## Stranded bare sites on a pre-blocked row: the assumption of independent blocking

### The model and its result

The modification step of an atomic layer etch is described here by a model of Cl₂ adsorbing on a partly hydrogenated Si(100) row. The row is taken as an infinite chain of equivalent sites, each of which is empty, blocked by one H atom, or occupied by one Cl atom. Before the exposure to chlorine a fraction $p$ of the sites is empty and the rest carry hydrogen. The premises are these:

1. A Cl₂ molecule fills two adjacent empty sites of the row. Each such pair is filled at the same constant rate $\Gamma$, whatever its surroundings, and there is no other adsorption channel.
2. During the exposure, adsorbed H and Cl atoms neither move nor leave.
3. The statistics of the initial pattern are invariant under translation along the row.
4. The initial states of different sites are independent.

An empty site between two filled sites belongs to no empty pair and is stranded. Let $B$ be the fraction of all sites that is still bare after an infinitely long exposure, so that the saturated chlorine coverage is $p-B$. As derived below, the four premises give for $B$ the value

$$B_0=p\,e^{-2p}. \tag{1}$$

Since $dB_0/dp=(1-2p)e^{-2p}$, this fraction is greatest at $p=1/2$, where it equals $1/(2e)$ = 0.184. In what follows premises 1 to 3 are kept, and premise 4 is dropped at fixed $p$.

### Where independence enters

Let $P_n(\tau)$ be the probability that $n$ given consecutive sites are all empty at the reduced time $\tau=\Gamma t$, with no condition on the sites outside this window. An empty window cannot be created, because nothing moves or leaves. It is destroyed by adsorption on any of its $n-1$ inner pairs, or on one of the two pairs that straddle its ends. A straddling pair can act when the window and the adjoining outer site are all empty, which by premise 3 has probability $P_{n+1}$ at either end. Hence

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad n\ge 1. \tag{2}$$

No probability has been factorised in Eq. (2), so it holds for a correlated initial pattern too.

Put $u=1-e^{-\tau}$ and $P_n=e^{-(n-1)\tau}Q_n(u)$. Because $du/d\tau=e^{-\tau}$, Eq. (2) becomes $dQ_n/du=-2Q_{n+1}$. Each $Q_n$ is non-negative and non-increasing, and therefore lies between 0 and 1. Its $m$-th derivative, $(-2)^mQ_{n+m}$, is then bounded in magnitude by $2^m$, so its Taylor series about $u=0$ converges to it:

$$P_n(\tau)=e^{-(n-1)\tau}\sum_{m=0}^{\infty}\frac{(-2u)^m}{m!}\,P_{n+m}(0). \tag{3}$$

As $\tau\to\infty$, $u\to1$ and $P_2\to0$. No empty pair survives, and each remaining bare site is stranded. Their fraction is the limit of $P_1$,

$$B=\sum_{m=0}^{\infty}\frac{(-2)^m}{m!}\,P_{m+1}(0). \tag{4}$$

As a check, take a single run of $L$ empty sites between two blocked ones. The mean numbers of empty windows in it also obey Eq. (2), and it starts with $L-m$ windows of $m+1$ sites. The mean number of stranded sites is therefore $\sum_{m=0}^{L-1}(L-m)(-2)^m/m!$, which is 1, 0, 1 and 2/3 for $L=1,2,3,4$. The last value agrees with a direct count: the first molecule takes the middle pair with probability 1/3 and strands two sites, and otherwise the run fills completely.

Independence enters at a single step, the choice of the initial values in Eq. (4). Premise 4 gives $P_n(0)=p^n$, the series becomes $p\sum_m(-2p)^m/m!$, and Eq. (1) follows. To drop the premise, it is enough to recalculate the probability of an empty window before the exposure.

### The first correction

Let $\eta_i$ be 1 if site $i$ is initially empty and 0 if it is blocked, and write $\eta_i=p+\delta_i$. Angle brackets denote the average over initial patterns, so that $\langle\delta_i\rangle=0$ and $\langle\delta_i^2\rangle=p(1-p)$. For $0<p<1$ the correlation coefficient of neighbouring sites is

$$c=\frac{\langle\delta_i\delta_{i+1}\rangle}{p(1-p)}=\frac{P_2(0)-p^2}{p(1-p)}. \tag{5}$$

A positive $c$ means that the H atoms cluster, and a negative $c$ that they avoid one another. Multiplying out the product of the $\eta_i$ over a window gives

$$P_n(0)=\Big\langle\prod_{i=1}^{n}(p+\delta_i)\Big\rangle=p^n+p^{n-2}\sum_{i<j}\langle\delta_i\delta_j\rangle+\dots,$$

where the omitted terms contain three or more factors $\delta_i$.

Replace premise 4 by a premise of weak, short-ranged correlation: $c$ is small, and the averages over more distant pairs and over three or more distinct sites are of order $c^2$ or higher. The window contains $n-1$ neighbouring pairs, so

$$P_n(0)=p^n+c\,(n-1)\,p^{n-1}(1-p)+O(c^2).$$

In Eq. (4) the term linear in $c$ contributes

$$c\,(1-p)\sum_{m=0}^{\infty}\frac{m\,(-2p)^m}{m!}=-2c\,p(1-p)\,e^{-2p}.$$

The first correction to Eq. (1) is therefore

$$\frac{B-B_0}{B_0}=-2c\,(1-p)+O(c^2). \tag{6}$$

To this order, clustering of the hydrogen lowers the stranded fraction and mutual avoidance raises it. The relative change is twice the product of the correlation coefficient and the blocked fraction.

### A closed form and the remainder

The remainder in Eq. (6) can be found when the window probabilities have the geometric form

$$P_n(0)=p\,q^{\,n-1},\qquad q=p+c\,(1-p). \tag{7}$$

Here $q$ is the probability that a site is empty given that its left neighbour is empty, and its relation to $c$ follows from Eq. (5). A Markov row, in which each site depends on the sites to its left through its nearest neighbour alone, has this form. Equation (4) then sums to

$$B=p\,e^{-2q}=B_0\,e^{-2c(1-p)}. \tag{8}$$

The two appearances of $p$ in Eq. (1) thus have different meanings. The prefactor counts the empty sites, while the exponent contains the conditional probability $q$, which independence sets equal to $p$. A run of empty sites ends after each site with probability $1-q$, so its mean length is $\ell=1/(1-q)$, and the stranded share of the initially empty sites is $B/p=e^{-2+2/\ell}$. Clustering gathers the same empty sites into longer runs and so lowers this share.

Expanding Eq. (8) in $c$ reproduces Eq. (6). For $c\ge0$ put $x=2c(1-p)$. Taylor's theorem gives

$$0\le e^{-x}-1+x\le \tfrac12x^2,$$

so the first-order reduction $x$ is too large by at most a fraction $c(1-p)$ of itself.

The maximum of $B$ shifts as well. At fixed $c$ with $0\le c<1/2$, Eq. (8) gives $d\ln B/dp=1/p-2(1-c)$, which vanishes at

$$p^*=\frac{1}{2(1-c)},\qquad B(p^*)=\frac{e^{-1-2c}}{2(1-c)}.$$

To first order in $c$ the maximum moves to $p^*=(1+c)/2$ and falls to $(1-c)/(2e)$.

### The correlation produced by an interaction

Suppose that the hydrogen reaches equilibrium along the row at a temperature $T$ and is frozen in place before the chlorine arrives. Each pair of H atoms on adjacent sites has energy $-\varepsilon$, so that $\varepsilon>0$ is an attraction, and there is no other interaction. With $w=e^{\varepsilon/k_BT}$ and hydrogen fugacity $z$, the transfer matrix in the basis (empty, blocked), labelled $(0,\mathrm H)$, is

$$M=\begin{pmatrix}1&\sqrt z\\ \sqrt z&zw\end{pmatrix}.$$

Let $\lambda$ be its larger eigenvalue and $v$ the corresponding normalised eigenvector. On the infinite row a string of states $s_1,\dots,s_n$ has probability $v_{s_1}M_{s_1s_2}\cdots M_{s_{n-1}s_n}v_{s_n}/\lambda^{n-1}$. For an empty window this is Eq. (7), with $p=v_0^2$ and $q=1/\lambda$, so Eq. (8) applies.

The probabilities of the states of two neighbouring sites are $\pi_{ab}=v_aM_{ab}v_b/\lambda$. In the ratio $\pi_{00}\pi_{\mathrm{HH}}/\pi_{0\mathrm H}^2$ the quantities $v$, $\lambda$ and $z$ cancel and leave $w$. By Eq. (5) the same probabilities are

$$\begin{aligned}\pi_{00}&=p^2+c\,p(1-p),\\ \pi_{\mathrm{HH}}&=(1-p)^2+c\,p(1-p),\\ \pi_{0\mathrm H}&=\pi_{\mathrm H0}=p(1-p)(1-c).\end{aligned} \tag{9}$$

These satisfy $\pi_{00}\pi_{\mathrm{HH}}-\pi_{0\mathrm H}^2=c\,p(1-p)$. Division by $\pi_{0\mathrm H}^2$ gives $c/(1-c)^2=p(1-p)(w-1)$, whose root with $|c|<1$ is

$$c=\frac{R-1}{R+1},\qquad R=\sqrt{1+4p(1-p)(w-1)}. \tag{10}$$

For $|\varepsilon|\ll k_BT$ this reduces to $c\simeq p(1-p)\,\varepsilon/k_BT$, and Eq. (6) becomes

$$\frac{B-B_0}{B_0}\simeq-2p(1-p)^2\,\frac{\varepsilon}{k_BT}. \tag{11}$$

The correction due to a weak interaction is thus of second order in the blocked fraction when that fraction is small.

### Size of the correction for the hydrogenated row

Take $p$ = 0.9. With independent blocking the stranded fraction is $B_0$ = 0.1488, the chlorine coverage is 0.7512, and the mean empty run is 10.0 sites long.

Now assume an attraction $\varepsilon$ = 50 meV and assume that the pattern was frozen at $T$ = 600 K. Both are model parameters, and the numbers that rest on them belong to the model row. They give $\varepsilon/k_BT$ = 0.967 and, by Eq. (10), $c$ = 0.115. The mean run lengthens to 11.3 sites.

The first correction, Eq. (6), is -2.30 %, and the closed form, Eq. (8), gives -2.27 %. The stranded fraction falls to $B$ = 0.1454, and the chlorine coverage rises to 0.7546. A row without hydrogen strands a fraction $e^{-2}$ = 0.1353, so independent blocking adds 0.0134 to the stranded fraction. The correlation removes 25 % of this addition.

The table repeats the calculation for several assumed energies at the same $p$ and $T$. The three percentage columns give $(B-B_0)/B_0$.

| $\varepsilon$ (meV) | $c$ | Eq. (11) (%) | Eq. (6) (%) | Eq. (8) (%) | $B$ |
|---|---|---|---|---|---|
| −50 | -0.063 | 1.74 | 1.26 | 1.27 | 0.1507 |
| 10 | 0.019 | -0.35 | -0.37 | -0.37 | 0.1482 |
| 50 | 0.115 | -1.74 | -2.30 | -2.27 | 0.1454 |
| 200 | 0.617 | -6.96 | -12.35 | -11.62 | 0.1315 |

In each row Eq. (6), which is linear in $c$, lies closer to the closed form than Eq. (11), which is also linearised in the energy.

The correction can be bounded without choosing an energy. For $p\ge1/2$ the probabilities in Eq. (9) are non-negative when $-(1-p)/p\le c\le1$, and Eq. (10) approaches these ends as $w\to0$ and $w\to\infty$. At $p$ = 0.9, a pattern of the form (7) therefore has $B$ between 0.1218 and 0.1521. Avoidance can raise the stranded fraction by at most 2.2 %, whereas clustering can lower it by up to 18.1 %.

### Two patterns of paired hydrogen

Suppose instead that the hydrogen was itself laid down on an empty row as immobile adjacent pairs, by the rule of premise 1, and that this stopped at $u=u_{\mathrm H}$. Equation (3) with all initial values equal to 1 gives the window probabilities $e^{-2u_{\mathrm H}}(1-u_{\mathrm H})^{n-1}$. This is the form (7) with $p=e^{-2u_{\mathrm H}}$ and $q=1+\tfrac12\ln p$, for $p>e^{-2}$. Equation (8) then yields

$$B=p\,e^{-2-\ln p}=e^{-2},$$

whatever the hydrogen coverage in this range: the chlorine completes the pair filling that the hydrogen began. At $p$ = 0.9 this pattern has $c$ = 0.473. The first correction is -9.46 % and the full change is -9.03 %, which cancels the whole addition due to independent blocking.

Finally, divide the row into fixed cells of two sites, and block each cell as a whole, independently, with probability $1-p$. Average over the two positions of the cell boundaries to satisfy premise 3, and let Cl₂ still take any adjacent empty pair. Half of the neighbouring pairs lie within a cell, so $c=1/2$. A window of $2j+1$ sites touches $j+1$ cells, and a window of $2j$ sites touches $j$ or $j+1$ cells with equal probability. Hence $P_{2j+1}(0)=p^{j+1}$ and $P_{2j}(0)=\tfrac12(1+p)p^j$, which is not of the form (7). Summing the even and odd terms of Eq. (4) separately gives

$$B=p\cosh\!\big(2\sqrt p\big)-\tfrac12(1+p)\sqrt p\,\sinh\!\big(2\sqrt p\big). \tag{12}$$

At $p$ = 0.9 this is 0.1309, a change of -12.0 %. A Markov row with the same $p$ and $c$ has $B$ = 0.1346, a change of -9.5 %, and Eq. (6) gives -10.0 % for both. Thus $p$ and $c$ fix the first correction for weak, short-ranged correlation, but they do not fix $B$ itself, which depends through Eq. (4) on the probabilities of empty windows of every length.

The plot below shows $B$ against $c$ at $p$ = 0.9, over the range of $c$ open to a pattern of the form (7). The first correction, Eq. (6), touches the closed form, Eq. (8), at $c=0$ and falls increasingly below it as the clustering grows. Hydrogen laid down in pairs lies on the closed-form curve where it crosses $e^{-2}$, whereas the row of two-site cells, which is not of the form (7), lies below both curves.

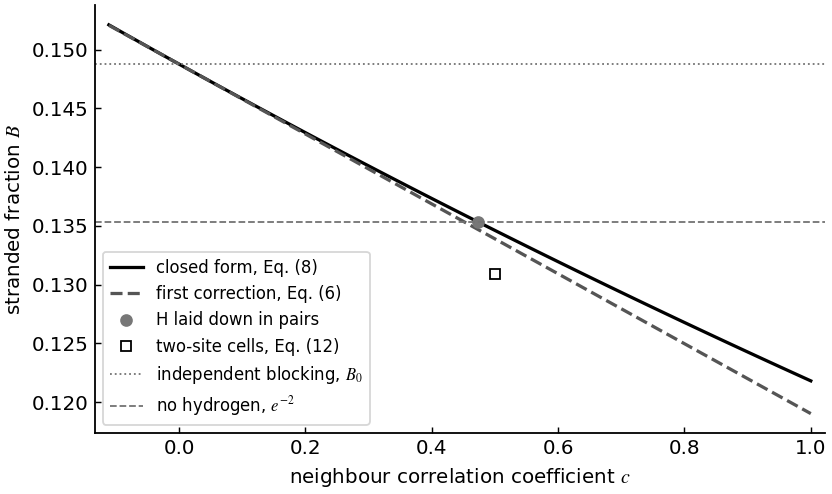

